# Effective capacitance of the collisionless rf sheath

**Student:** A capacitor has fixed plates. In an rf sheath the electron edge sweeps back and forth. What does "the capacitance of the sheath" mean?

**Lecturer:** It is a ratio that we define. Drive a sinusoidal current through the sheath, take the part of the sheath voltage that oscillates at the driving frequency, and call it the fundamental. The effective capacitance $C$ is the current divided by the rate of change of the fundamental. For a collisionless sheath of area $A$ and maximum width $s_m$, with a parameter $H\gg1$ that we shall meet below, the claim is

$$C=K_\infty\frac{\varepsilon_0A}{s_m},\qquad K_\infty=\left[1-\frac{2^{11}}{3^2\,5^3\,\pi^2}\right]^{-1}.$$

The number $K_\infty$ is 1.226.

**Student:** I want the premises first.

**Lecturer:** The sheath is planar. The coordinate $x$ runs from the plasma edge at $x=0$ to the electrode at $x=s_m$.

1. Ions are singly charged and cold. They enter at $x=0$ with density $n_0$ and the Bohm speed $u_B=\sqrt{T_e/M}$, where $T_e$ is the electron temperature in energy units and $M$ the ion mass. In the sheath they neither collide nor are created.
2. Ions respond to the time-averaged field, so their density $n(x)$ is steady.
3. Electrons have a sharp front at $s(t)$. For $x<s(t)$ their density equals $n$ and the field is zero. For $x>s(t)$ there are no electrons. The front moves between $0$ and $s_m$.
4. The rf current is sinusoidal. The steady ion current, and the short burst of electrons that balances it when the front touches the electrode, are left out of it.

## The field behind the moving front

**Student:** If there are no electrons beyond the front, what carries the current there?

**Lecturer:** Displacement current. Gauss's law, with zero field at the front, gives for $x>s(t)$

$$E(x,t)=\frac{e}{\varepsilon_0}\int_{s(t)}^{x}n(x')\,dx'.$$

Differentiate with respect to time. The lower limit moves, so the current density toward the electrode is

$$j=\varepsilon_0\frac{\partial E}{\partial t}=-e\,n(s)\frac{ds}{dt}.$$

Choose the origin of time so that $j=-J_0\sin\varphi$, with $\varphi=\omega t$. Then

$$e\,n(s)\,\omega\frac{ds}{d\varphi}=J_0\sin\varphi .$$

The front leaves $x=0$ at $\varphi=0$ and reaches the electrode at $\varphi=\pi$. Since $\sin\varphi$ is odd, $s(-\varphi)=s(\varphi)$, and the way back mirrors the way out.

**Student:** You still don't know $n(x)$. How can you find the field?

**Lecturer:** By labelling each position with a phase. Let $\theta(x)$, between $0$ and $\pi$, be the phase at which the outgoing front passes $x$. Integrating the last equation gives

$$e\int_0^{x}n\,dx'=\frac{J_0}{\omega}(1-\cos\theta).$$

Subtract the same expression taken at the front, whose label is $|\varphi|$. For $-\pi\le\varphi\le\pi$,

$$E=\frac{J_0}{\varepsilon_0\omega}(\cos\varphi-\cos\theta)\quad\text{if }|\varphi|<\theta,$$

and $E=0$ otherwise. The unknown density now sits in the relation between $x$ and $\theta$.

## The ion density

**Student:** And that relation depends on the mean field, which depends on the relation. Isn't this circular?

**Lecturer:** It is a self-consistency condition, and it can be integrated. First average the field over a period:

$$\bar E=\frac{1}{2\pi}\int_{-\theta}^{\theta}\frac{J_0}{\varepsilon_0\omega}(\cos\varphi-\cos\theta)\,d\varphi
=\frac{J_0}{\pi\varepsilon_0\omega}(\sin\theta-\theta\cos\theta).$$

Let $\bar\Phi$ be the mean potential, with $\bar\Phi(0)=0$ and $d\bar\Phi/dx=-\bar E$. Energy conservation for an ion reads

$$\tfrac12Mu^2+e\bar\Phi=\tfrac12Mu_B^2=\tfrac12T_e .$$

Define $w=\sqrt{1-2e\bar\Phi/T_e}$. Then $u=u_Bw$, and the constant flux $nu=n_0u_B$ gives $n=n_0/w$. With the length $s_0=J_0/(e\omega n_0)$, the front equation becomes

$$\frac{dx}{d\theta}=s_0\,w\sin\theta .$$

Now differentiate $w^2=1-2e\bar\Phi/T_e$ with respect to $\theta$:

$$w\frac{dw}{d\theta}=\frac{e\bar E}{T_e}\frac{dx}{d\theta}=\frac{e\bar E}{T_e}\,s_0\,w\sin\theta .$$

The factor $w$ cancels. That breaks the circle, because the right-hand side then contains nothing but known functions of $\theta$:

$$\frac{dw}{d\theta}=H\sin\theta\,(\sin\theta-\theta\cos\theta),\qquad
H=\frac{eJ_0s_0}{\pi\varepsilon_0\omega T_e}=\frac{s_0^2}{\pi\lambda_D^2}.$$

Here $\lambda_D=\sqrt{\varepsilon_0T_e/(e^2n_0)}$ is the Debye length at the plasma edge, and the last form uses $J_0=e\omega n_0s_0$.

**Student:** Please do the integral in the open.

**Lecturer:** Two pieces are needed:

$$\int_0^\theta\sin^2\theta'\,d\theta'=\frac{\theta}{2}-\frac{\sin2\theta}{4},$$

$$\int_0^\theta\theta'\sin\theta'\cos\theta'\,d\theta'=-\frac{\theta\cos2\theta}{4}+\frac{\sin2\theta}{8}.$$

The second follows from $\sin\theta\cos\theta=\tfrac12\sin2\theta$ and one integration by parts. Since $w=1$ at $\theta=0$, their difference gives

$$w=1+Hg(\theta),\qquad g(\theta)=\frac{\theta}{2}+\frac{\theta\cos2\theta}{4}-\frac{3\sin2\theta}{8}.$$

## The maximum width

**Lecturer:** The electrode has the label $\theta=\pi$, so

$$s_m=s_0\int_0^\pi(1+Hg)\sin\theta\,d\theta .$$

The first term gives $2$. For the second, write the products as sums:

$$g\sin\theta=\frac{\theta\sin\theta}{2}+\frac{\theta(\sin3\theta-\sin\theta)}{8}-\frac{3(\cos\theta-\cos3\theta)}{16}.$$

For odd $n$, $\int_0^\pi\theta\sin n\theta\,d\theta=\pi/n$, and the cosines integrate to zero. Hence

$$\int_0^\pi g\sin\theta\,d\theta=\frac{\pi}{2}+\frac18\left(\frac{\pi}{3}-\pi\right)=\frac{5\pi}{12},$$

$$s_m=s_0\left(2+\frac{5\pi}{12}H\right).$$

## The fundamental of the voltage

**Student:** Which sign does the sheath voltage have?

**Lecturer:** Let $V$ be the plasma potential minus the electrode potential, which is the integral of $E$ toward the electrode. Changing the variable from $x$ to $\theta$,

$$V(\varphi)=\int_{s}^{s_m}E\,dx=\frac{J_0s_0}{\varepsilon_0\omega}\int_{|\varphi|}^{\pi}(\cos\varphi-\cos\theta)\,w\sin\theta\,d\theta .$$

This is even in $\varphi$, so its fundamental is $V_1\cos\varphi$ with no sine part, and

$$V_1=\frac{2}{\pi}\int_0^\pi V(\varphi)\cos\varphi\,d\varphi .$$

**Student:** That's a double integral with an awkward lower limit.

**Lecturer:** Exchange the order. The region is $0<\varphi<\theta<\pi$, so $\varphi$ runs from $0$ to $\theta$ first:

$$\int_0^\theta(\cos\varphi-\cos\theta)\cos\varphi\,d\varphi
=\frac{\theta}{2}+\frac{\sin2\theta}{4}-\sin\theta\cos\theta
=\frac{\theta}{2}-\frac{\sin2\theta}{4}\equiv k(\theta).$$

What remains is a single integral:

$$V_1=\frac{2J_0s_0}{\pi\varepsilon_0\omega}\int_0^\pi(1+Hg)\,k\sin\theta\,d\theta .$$

The part without $H$ is

$$\int_0^\pi k\sin\theta\,d\theta=\frac{\pi}{2}-\frac12\int_0^\pi\sin^2\theta\cos\theta\,d\theta=\frac{\pi}{2}.$$

Call the other part $\Lambda=\int_0^\pi g\,k\sin\theta\,d\theta$. Multiplying out,

$$gk=\frac{\theta^2}{4}+\frac{\theta^2\cos2\theta}{8}-\frac{5\theta\sin2\theta}{16}-\frac{\theta\sin4\theta}{32}+\frac{3\sin^22\theta}{32}.$$

After multiplication by $\sin\theta$, product-to-sum formulas leave three kinds of integral. For odd $n$ they are

$$\int_0^\pi\theta^2\sin n\theta\,d\theta=\frac{\pi^2}{n}-\frac{4}{n^3},\quad
\int_0^\pi\theta\cos n\theta\,d\theta=-\frac{2}{n^2},\quad
\int_0^\pi\sin n\theta\,d\theta=\frac2n .$$

The five terms, in order, are:

- $\frac14(\pi^2-4)=\frac{\pi^2}{4}-1$
- $\frac1{16}\int_0^\pi\theta^2(\sin3\theta-\sin\theta)\,d\theta=-\frac{\pi^2}{24}+\frac{13}{54}$
- $-\frac5{32}\int_0^\pi\theta(\cos\theta-\cos3\theta)\,d\theta=\frac5{18}$
- $-\frac1{64}\int_0^\pi\theta(\cos3\theta-\cos5\theta)\,d\theta=\frac{1}{2\cdot3^2\cdot5^2}$
- $\frac3{64}\int_0^\pi\left[\sin\theta-\frac12(\sin5\theta-\sin3\theta)\right]d\theta=\frac1{10}$

Their sum is

$$\Lambda=\frac{5\pi^2}{24}-\frac{2^8}{3^3\,5^2},$$

and therefore

$$V_1=\frac{J_0s_0}{\varepsilon_0\omega}\left(1+\frac{2\Lambda}{\pi}H\right).$$

## The capacitance

**Lecturer:** The definition says $Aj=C\,d(V_1\cos\varphi)/dt$. Inserting $j$,

$$-AJ_0\sin\varphi=-C\omega V_1\sin\varphi\quad\Longrightarrow\quad C=\frac{AJ_0}{\omega V_1}.$$

Both sides carry the same sign, so $C$ is positive. Insert $V_1$ and replace $s_0$ by $s_m$:

$$C=K(H)\frac{\varepsilon_0A}{s_m},\qquad K(H)=\frac{2+5\pi H/12}{1+2\Lambda H/\pi}.$$

For $H\to\infty$ the terms proportional to $H$ dominate, and

$$K_\infty=\frac{5\pi^2}{24\Lambda}=\left[1-\frac{2^{11}}{3^2\,5^3\,\pi^2}\right]^{-1}.$$

This is the stated result, with the value 1.226.

**Student:** How large must $H$ be before I may use it?

**Lecturer:** Subtract the limit from $K(H)$. Since $5\pi/12=K_\infty\,2\Lambda/\pi$, the terms in $H$ cancel in the numerator:

$$K(H)-K_\infty=\frac{2-K_\infty}{1+2\Lambda H/\pi}.$$

The difference is positive and falls as $1/H$ for large $H$. You can choose your tolerance and solve for $H$.

The capacitance factor falls smoothly from nearly 2 at small $H$ and levels off just above $K_\infty$ at large $H$. The curve is the full $K(H)$ on a logarithmic $H$ axis, and the horizontal line marks the limit $K_\infty$. At $H=10$ the factor is still 5.4 percent above the limit.

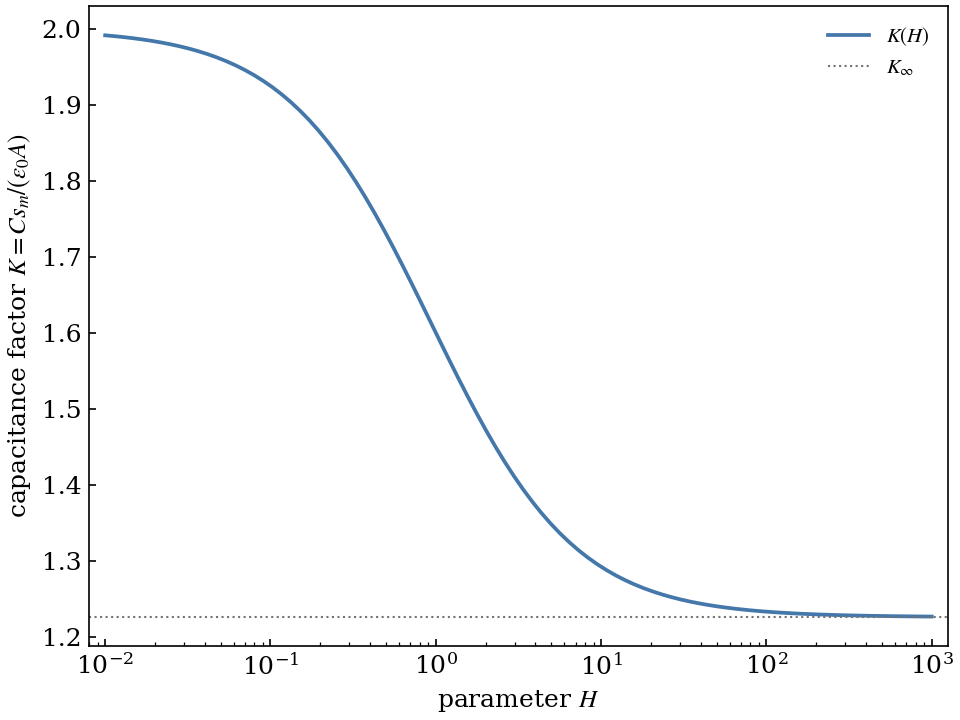

**Student:** At $H=0$ you get $K=2$. Can I check that without all these integrals?

**Lecturer:** Yes. At $H=0$ the ion density is uniform and $s_m=2s_0$. The bare layer has thickness $s_m-s=s_0(1+\cos\varphi)$, so

$$V=\frac{en_0}{2\varepsilon_0}s_0^2(1+\cos\varphi)^2 .$$

The cross term gives the fundamental amplitude $en_0s_0^2/\varepsilon_0=J_0s_0/(\varepsilon_0\omega)$. Hence $C=\varepsilon_0A/s_0=2\varepsilon_0A/s_m$, as required.

**Student:** Then why not say that $I=C\,dV/dt$ holds for the whole voltage?

**Lecturer:** Because it doesn't. The voltage vanishes at $\varphi=\pi$, when the front touches the electrode. A constant capacitance with a sinusoidal current would then force $V\propto1+\cos\varphi$, and $V(\pi/2)/V(0)$ would be $1/2$. For $H\to\infty$ our integral for $V$ gives 0.372 instead. The voltage contains harmonics, and $C$ describes its fundamental.

## Two sheaths in series

**Student:** A discharge has two electrodes. The two sheaths are wide at different times, so may I still use the series rule?

**Lecturer:** For the fundamental, yes. Take equal sheaths $a$ and $b$ carrying the same current. A current toward electrode $a$ flows away from electrode $b$, so sheath $b$ runs half a period later: $V_b(\varphi)=V_a(\varphi+\pi)$. Leave out the voltage across the plasma between them. The potential of electrode $b$ minus that of electrode $a$ is $V_a-V_b$, with the fundamental

$$V_1\cos\varphi-V_1\cos(\varphi+\pi)=2V_1\cos\varphi .$$

The same current meets twice the voltage, so

$$C_{\text{series}}=\frac{K_\infty}{2}\,\frac{\varepsilon_0A}{s_m}\qquad(H\gg1),$$

with $K_\infty/2$ equal to 0.613.

## An argon sheath on a wafer

**Student:** Let me try numbers: an argon plasma, a wafer of 300 mm diameter, and a maximum sheath width of 8 mm.

**Lecturer:** The area is $A=\pi D^2/4$, or 707 cm². The large-$H$ formula gives 95.9 pF for one sheath and 48.0 pF for two equal sheaths in series.

**Student:** But you haven't shown that $H$ is large here.

**Lecturer:** For that we need a model plasma. Take an assumed edge density of 2 × 10¹⁶ m⁻³ and an assumed electron temperature of 3 eV. The Debye length is 91.0 µm. Since $s_0=\lambda_D\sqrt{\pi H}$, the width formula becomes

$$\frac{s_m}{\lambda_D}=\sqrt{\pi H}\left(2+\frac{5\pi}{12}H\right).$$

The right-hand side increases with $H$, so there is one root, $H$ = 10.3. Then $K(H)$ is 1.29, which lies 5.3 percent above $K_\infty$. With this finite $H$, one sheath has 101 pF and the pair 50.5 pF.

**Student:** And the premises that the ions see the mean field and that their current can be left out?

**Lecturer:** Both can be tested with one quantity. The ion transit time is

$$\tau=\int_0^{s_m}\frac{dx}{u}=\int_0^\pi\frac{s_0w\sin\theta}{u_Bw}\,d\theta=\frac{2s_0}{u_B},$$

so an ion spends $N=\omega\tau/(2\pi)=\omega s_0/(\pi u_B)$ periods in the sheath. The ratio of the ion current to the rf amplitude is

$$\frac{en_0u_B}{J_0}=\frac{u_B}{\omega s_0}=\frac{1}{\pi N}.$$

At an assumed drive frequency of 30 MHz and an ion mass of 39.95 amu, $N$ is 11.5 and the current ratio is 0.028. The rf current amplitude $AJ_0$ is 22.1 A, and the fundamental voltage amplitude across one sheath, $AJ_0/(\omega C)$ with the finite-$H$ capacitance, is 1160 V.